# How the copper recess per cycle responds to process changes

An etch cycle oxidises flat copper to Cu₂O and removes the oxide with hexafluoroacetylacetone (Hhfac). **In which direction, and by how much, does the recess per cycle move when one condition changes?**

## Reference cycle

Assume that each cycle starts on bare metal, grows a uniform oxide of thickness $x$ and removes all of it as volatile products:

$$\mathrm{Cu_2O+2\,Hhfac\rightarrow 2\,Cu(hfac)+H_2O}.$$

Assume also that Hhfac leaves the metal untouched. The recess $d$ is the net lowering of the metal surface per cycle.

Let $\rho$ denote mass density, $M$ the mass of an atom or formula unit, and $n$ the number of copper atoms per oxide formula unit, here 2. Per unit area, the oxide holds $n\rho_{ox}x/M_{ox}$ copper atoms and the metal has lost $\rho_{Cu}d/M_{Cu}$. Equating these gives

$$d=\frac{x}{R},\qquad R=\frac{M_{ox}\,\rho_{Cu}}{n\,M_{Cu}\,\rho_{ox}}.\tag{1}$$

The Pilling–Bedworth ratio $R$ is the oxide volume per volume of metal consumed. An oxide $\mathrm{Cu}_n\mathrm{O}$ that has taken up $q$ oxygen atoms per unit area holds $nq$ copper atoms, so equivalently

$$d=\frac{n\,q\,M_{Cu}}{\rho_{Cu}}.\tag{2}$$

Take $M_{Cu}$ = 63.546 amu and $M_O$ = 15.999 amu. The cubic cuprite cell contains two formula units and has an edge of 4.27014 Å at 300 K (compiled value, Rimmer 2014), giving $\rho_{ox}$ = 6.10 g/cm³. Model the metal with four atoms per cubic cell and an assumed edge of 3.6 Å, giving $\rho_{Cu}$ = 9.05 g/cm³. With an assumed $x$ = 1 nm, this model has $R$ = 1.67 and $d$ = 0.599 nm.

## Predictions by reasoning

1. **Oxidation lasts twice as long.** Assume parabolic growth, $x^2=kt$, with time $t$ and constant $k$. The oxide thickens at unchanged $R$, so $d$ rises by the factor $\sqrt2$.

2. **Porous oxide, same thickness.** A pore fraction $p$ = 10% lowers $\rho_{ox}$ by the factor $1-p$. The layer holds less copper, and $d$ falls by that factor.

3. **Porous oxide, same oxygen uptake.** Both $x$ and $R$ grow by $1/(1-p)$, so $d$ is unchanged.

4. **CuO forms, same thickness.** Assume the same oxide density. With $n=1$, copper makes up less of the oxide mass, so $d$ falls by the factor $(M_{Cu}+M_O/2)/(M_{Cu}+M_O)$. Since $d\propto\rho_{ox}$ at fixed $x$, the sign would reverse for a CuO density above 6.79 g/cm³.

5. **CuO forms, same oxygen uptake.** Each oxygen atom now binds one copper atom instead of two. By Eq. (2), $d$ halves, whatever the oxide density.

6. **Removal disproportionates the oxide.** Suppose the reaction is $\mathrm{Cu_2O+2\,Hhfac\rightarrow Cu(hfac)_2+Cu+H_2O}$, with the complex leaving and the freed copper rejoining the metal at full density. Half the oxidised copper returns, so $d=x/(2R)$.

## Calculated response of the model

Cases 1 to 5 use Eq. (1), with the assumed density of case 4 for both CuO layers. Case 6 uses $d=x/(2R)$.

| Case | $x$ (nm) | $R$ | $d$ (nm) | Change in $d$ (%) |
|---|---|---|---|---|
| Reference | 1.00 | 1.67 | 0.599 | 0 |
| 1. Double time | 1.41 | 1.67 | 0.847 | +41.4 |
| 2. Porous, same $x$ | 1.00 | 1.85 | 0.539 | -10.0 |
| 3. Porous, same $q$ | 1.11 | 1.85 | 0.599 | 0 |
| 4. CuO, same $x$ | 1.00 | 1.86 | 0.539 | -10.1 |
| 5. CuO, same $q$ | 0.56 | 1.86 | 0.300 | -50.0 |
| 6. Disproportionation | 1.00 | 1.67 | 0.300 | -50.0 |

Cases 2 to 5 show that the response to a different oxide depends on whether thickness or oxygen uptake is held fixed.

The recess rises in proportion to the oxide density when the thickness is held at $x$ = 1 nm, but for Cu₂O at the reference oxygen uptake it stays at 0.599 nm whatever the density. At equal thickness and density, CuO gives a smaller recess than Cu₂O. Its line crosses the reference recess at 6.79 g/cm³, where the change in case 4 reverses sign.

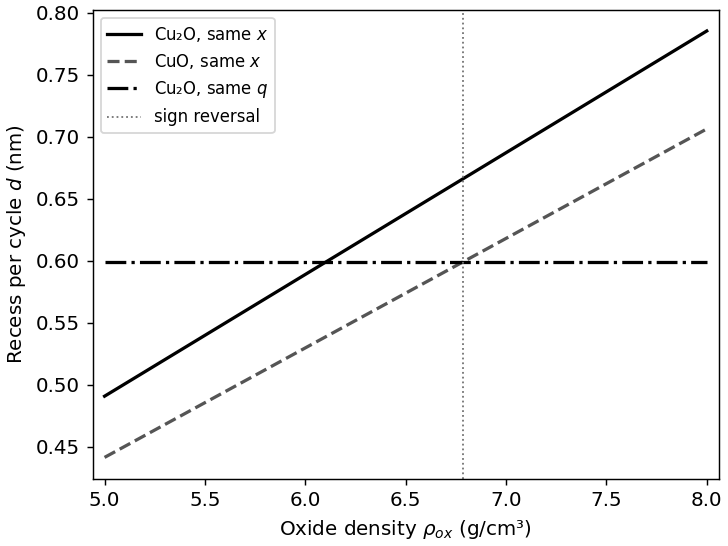

